Molecular rotation truncates the dipole tower

The claim. An electron in the field of a fixed dipole above a critical moment D_c has infinitely many bound levels. Let the dipole, of moment D, be a rigid rotor with rotational constant B, and let a core keep the electron outside a radius r_c. Then the distant potential is that of a polarisability α = D²/(3B), and the 1/r² region ends at a radius of order r_B = ħ/√(2mB). The number of levels falls to N = (s/π) ln(r_B/r_c) + O(1), with s defined below, and binding requires a moment above D_c.

COMMENTS ON THE PROBLEM

What is being solved. The rotor is linear, its centre is at rest, and its energy is BJ², where B is an energy and J is the angular momentum in units of ħ. The electron has mass m and charge −e. Spin is left out and SI units are used. With θ the angle between the dipole vector and the position of the electron,

H = p²/(2m) + BJ² − g cos θ/r²,   g = eD/(4πε₀).

The wavefunction vanishes at r = r_c. Bound means E < 0, below the energy of a free electron at rest and a rotor in J = 0.

Why one angle is enough. Take total angular momentum zero. The wavefunction then depends on r and θ, and electron and rotor carry opposite angular momenta. Both squared angular momenta act as the same operator L², with eigenvalues l(l+1) and normalised eigenfunctions Y_l ∝ P_l(cos θ). The nonzero matrix elements of the cosine join neighbouring l:

c_l = ⟨l+1|cos θ|l⟩ = (l+1)/√[(2l+1)(2l+3)],   so c₀ = 1/√3.

Put ψ = u/r, x = r/r_B, x_c = r_c/r_B and λ = 2mg/ħ² = 2D/(ea₀), with a₀ the Bohr radius. Then g = λBr_B², and the Schrödinger equation becomes

−∂²u/∂x² + Wu/x² = (E/B)u,   W = (1 + x²)L² − λ cos θ.   (1)

The term x²L² is the rotor's energy.

Where the tower comes from. For a fixed dipole W reduces to L² − λ cos θ. Call its lowest eigenvalue a(λ) and the normalised eigenfunction χ₀, and put η = ⟨χ₀|L²|χ₀⟩. In the radial potential ħ²a/(2mr²) the zero-energy solution oscillates as √r sin(s ln r + constant) when

s² = −a(λ) − 1/4

is positive. Diagonalising in the basis Y_l gives a = −1/4 at λ_c = 1.279, that is, D_c = 1.625 debye. We take λ > λ_c and suppose that the second angular eigenvalue lies above −1/4, so that there is a single tower.

At E = −ħ²κ²/(2m) the decaying solution is √r K_is(κr), a modified Bessel function of imaginary order is. The wall requires κr_c to be a zero z_n of K_is. For small z, K_is(z) is proportional to sin[s ln(z/2) − φ], where φ = arg Γ(1 + is) is continued from φ = 0 at s = 0. Counted from the largest, the small zeros are

z_n ≈ 2 exp[(φ − nπ)/s],   n = 1, 2, …   (2)

There are infinitely many, whatever the value of r_c.

FIRST ROUTE: ONE POTENTIAL CURVE AND ITS NODES

The step that defines the route. Diagonalise W at each x, keep its lowest eigenfunction, and drop the derivatives of that function with respect to x. The electron then moves in the potential V = Bw(x)/x², where w is the lowest eigenvalue of W. Taking the factor 1 + x² out of W gives

w(x) = (1 + x²) a(μ),   μ = λ/(1 + x²).

Rotation thus replaces the coupling λ by a coupling μ that falls with distance.

What "averages out" means. For small μ, perturb about Y₀. The first order vanishes because ⟨0|cos θ|0⟩ = 0. All odd orders vanish, since θ → π − θ reverses the sign of μ. In second order Y₀ couples to Y₁, which lies 2 higher, so

a(μ) = −μ²c₀²/2 + O(μ⁴) = −μ²/6 + O(μ⁴).

For large x this gives

V ≈ −Bλ²/[6x²(1 + x²)] → −g²/(6Br⁴).   (3)

The electron's field at the rotor has magnitude F = e/(4πε₀r²), and g/r² = DF. Hence the limit in (3) is −αF²/2 with α = D²/(3B).

Why the change comes near r_B. Mixing in Y₁ costs the centrifugal energy ħ²/(mr²) and the rotational energy 2B, and these are equal at r = r_B. Since x²L² is non-negative, w ≥ a(λ). Using χ₀ as a trial function bounds w from above, so

a(λ) ≤ w(x) ≤ a(λ) + ηx².

For x ≪ 1 the potential is therefore that of the fixed dipole. By the Hellmann–Feynman theorem dw/d(x²) = ⟨L²⟩ > 0, so w rises steadily from a(λ) to zero. It crosses −1/4 at a single point x₀, which depends on λ and not on B or r_c.

A plateau at the fixed dipole's value a(λ) = −0.365 marks the 1/r² region in the plot of w(x), drawn for an assumed moment D = 2 debye, or λ = 1.57. The curve leaves the plateau as r approaches r_B and crosses −1/4 at x₀ = 0.749, beyond which the attraction is no longer supercritical. Farther out it joins the second-order form behind (3), which ends in the polarisation tail.

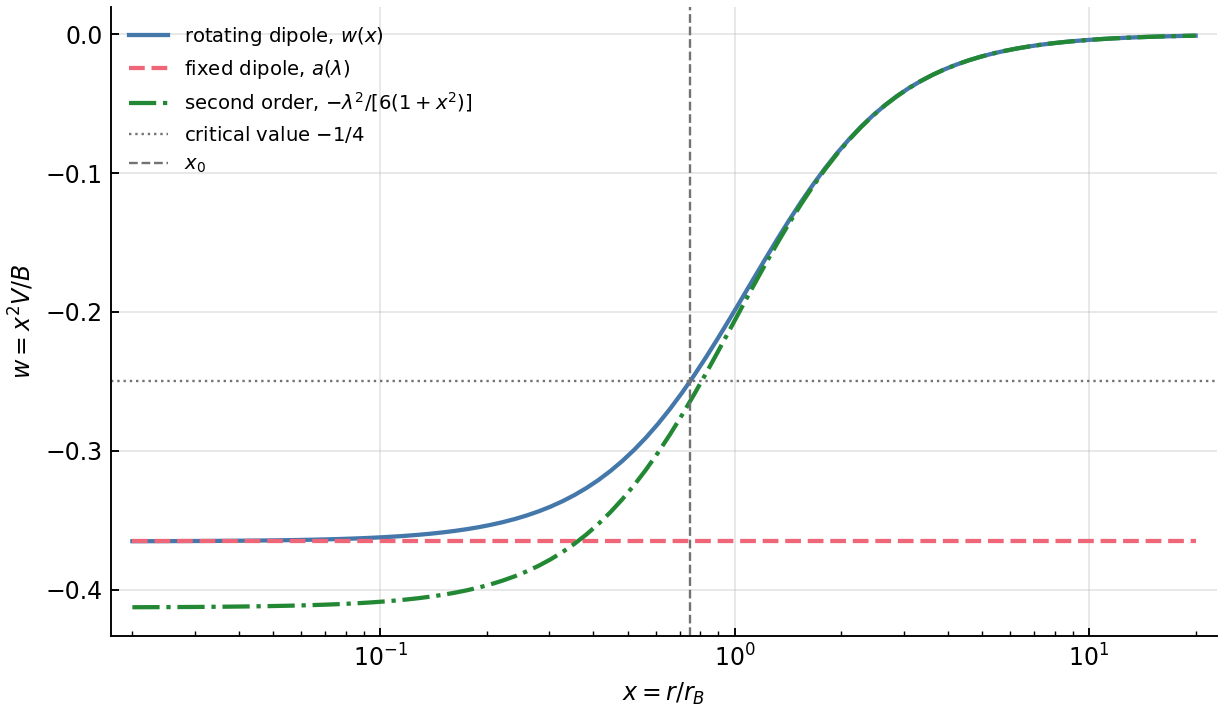

How nodes become a count. By Sturm's oscillation theorem, N is the number of nodes beyond the wall of the zero-energy solution that vanishes at the wall. Write its radial part as √x f(t), with t = ln x. With primes for d/dt,

f″ + k²f = 0,   k² = −w − 1/4.   (4)

The bounds on w give 0 ≤ s² − k² ≤ ηx². Define a phase Φ by tan Φ = sf/f′, with Φ = 0 at the wall. Differentiating and using (4),

Φ′ = s − (s² − k²) sin²Φ/s.

A node occurs each time Φ passes a multiple of π. For x_c < x₀, integration up to x₀ gives

Φ(x₀) = s ln(x₀/x_c) − δ,   0 ≤ δ ≤ ηx₀²/(2s).

Beyond x₀, f″ has the sign of f, so f has at most one further node. Dividing the phase by π,

N = (s/π) ln(r_B/r_c) + O(1),   (5)

where the remainder stays bounded as r_c/r_B → 0 at fixed λ.

Why supercritical is not enough. Choose f to rise from the wall. If s ln(x₀/x_c) ≤ π/2, then at x₀ it is positive and not falling, and afterwards it curves away from zero. There is no node and no level. The same holds if x₀ ≤ x_c. As λ falls to λ_c, both s and x₀ tend to zero, so an interval of moments above D_c binds nothing.

SECOND ROUTE: COUPLED CHANNELS AND VARIATIONAL BOUNDS

The tail without a potential curve. Expand u = Σ u_l(x)Y_l in (1). At E = 0, with c₋₁ = 0,

−d²u_l/dx² + l(l+1)(1 + 1/x²)u_l = (λ/x²)(c_(l−1) u_(l−1) + c_l u_(l+1)).   (6)

The channels l ≥ 1 are closed. Discard the solutions that grow exponentially, and seek the rest at large x as series in 1/x, with u_l of order u₀/x^(2l). In the l = 1 equation, the derivative term, the centrifugal term and the coupling to u₂ are each smaller than 2u₁ by at least a factor of order 1/x². What remains is

u₁ = λu₀/(2√3 x²).

Inserting this in the l = 0 equation gives, to leading order,

−d²u₀/dx² − λ²u₀/(6x⁴) = 0.

The open channel therefore feels the potential −Bλ²/(6x⁴) = −g²/(6Br⁴).

The polarisability as an induced moment. The same amplitudes give ⟨cos θ⟩ = 2c₀u₁/u₀ = λ/(3x²) at large x. The mean dipole along the field is Dλ/(3x²) = D²F/(3B), with F = e/(4πε₀r²). Its ratio to F is α = D²/(3B).

Counting without solving. Put u = √x f(t, θ), with t = ln x and f real. After an integration by parts, the energy integral of (1) is

Q = ∫dt ∫dΩ [(∂f/∂t)² + f(W + 1/4)f],   (7)

where dΩ is the element of solid angle. By the min–max principle, N is the largest dimension of a space of functions on which Q is negative. Restricting the functions can lower this number but cannot raise it. Admitting more functions, or lowering the integrand, can raise it but cannot lower it.

A lower bound from the old tower. Restrict u to products v(x)χ₀(θ). On these the rotor's energy is the constant ηB, so each level of the fixed tower is raised by that amount:

E_n = ηB − ħ²z_n²/(2mr_c²).

This is negative when z_n > x_c√η. Counting such zeros with (2) gives, up to terms that vanish with x_c,

N ≥ (s/π) ln[2/(x_c√η)] + φ/π − 1.   (8)

In the same approximation, one level is assured once s ln[2/(x_c√η)] + φ > π.

An inequality for the outer region. For a real normalised function y(θ) and any real μ, expand the following square and integrate its cross term by parts:

0 ≤ ∫dΩ [dy/dθ + (μ/2)y sin θ]² = ⟨L²⟩ − μ⟨cos θ⟩ + (μ²/4)⟨sin²θ⟩.

Hence L² − μ cos θ ≥ −μ²/4. With μ = λ this shows that a supercritical λ exceeds 1. With μ = λ/(1 + x²) it gives W ≥ −λ²/[4(1 + x²)]. Thus W + 1/4 is non-negative for

x ≥ b = √(λ² − 1).

The region beyond br_B makes no negative contribution to Q, and N = 0 if x_c ≥ b.

An upper bound by cutting. For x_c < b, allow f to jump at x = b. The outer part supplies no negative direction. In the inner part drop the non-negative term x²L², which leaves the fixed dipole. Of its angular eigenfunctions, χ₀ is the one that can make Q negative, through

∫[(df/dt)² − s²f²] dt

on an interval of length T = ln(b/x_c). Here f vanishes at the wall and is free at the cut. The modes are sines with wave numbers (n − 1/2)π/T, and a mode is negative when its wave number is below s. Therefore

N < (s/π) ln(b/x_c) + 1/2.   (9)

The bounds (8) and (9) have the same coefficient of ln(1/x_c). Together they prove (5) for the full equation (1).

The new critical moment. The part of Q without λ is positive and the rest is proportional to λ, so a function with Q < 0 keeps that sign when λ grows. There is thus a threshold D* for the first level. By (9), binding requires s ln(b/x_c) > π/2, so D* > D_c. As x_c → 0, this necessary condition and the sufficient one after (8) confine the threshold value of s ln(1/x_c) between π/2 and π. Near λ_c the Hellmann–Feynman theorem gives s² ≈ ⟨χ₀|cos θ|χ₀⟩(λ − λ_c). The excess D* − D_c therefore vanishes as the inverse square of ln(r_B/r_c).

BOTH ROUTES ON ONE MODEL

Held fixed. Take a model of a small, light polar molecule with the assumed values D = 2 debye, B = 1 meV and r_c = 0.2 nm. All results here are the model's. It has λ = 1.57 and s = 0.339, so it is supercritical. By (2), the deepest level of its fixed tower is bound by 1.2 × 10⁻⁸ eV, with a decay length 1/κ = 1800 nm.

Set rotating. Now r_B = 6.17 nm, far below that decay length, and α/(4πε₀) = 0.832 nm³. The first route gives x₀ = 0.749 and s ln(x₀/x_c) = 1.07, which is less than π/2. The second gives N < 0.892. Both yield N = 0: the model has no dipole-bound anion.

The moment it would need. At the same B and r_c, the two conditions of the second route place D* between 2.18 and 3.28 debye. A finite-difference solution of (6) with l ≤ 3 gives about 2.9 debye. At each of these moments the second angular eigenvalue lies above −1/4, as supposed.

WHAT EACH ROUTE ASSUMES

Common premises. Both use a rigid linear rotor, total angular momentum zero, a point dipole outside a hard wall, and a single supercritical angular eigenvalue. The tail requires x² ≫ 1 and x² ≫ λ. Formula (5) describes r_c ≪ r_B at fixed λ > λ_c, and its remainder depends on λ. The threshold depends on B and r_c through the ratio r_c/r_B.

The first route. It assumes that the angular state follows the electron's radius, with the derivatives of that state dropped. Perturbation theory enters in the tail, while the count uses the whole curve w(x). Its count and its test for binding are statements about the single equation (4).

The second route. It keeps the coupling between channels. Its tail is a zero-energy result and assumes an asymptotic series in 1/x. Its count uses the min–max principle and the small-z form of K_is, and makes no use of the tail. Since it also arrives at (5), the derivatives dropped in the first route change N by an amount that stays bounded as r_c/r_B → 0.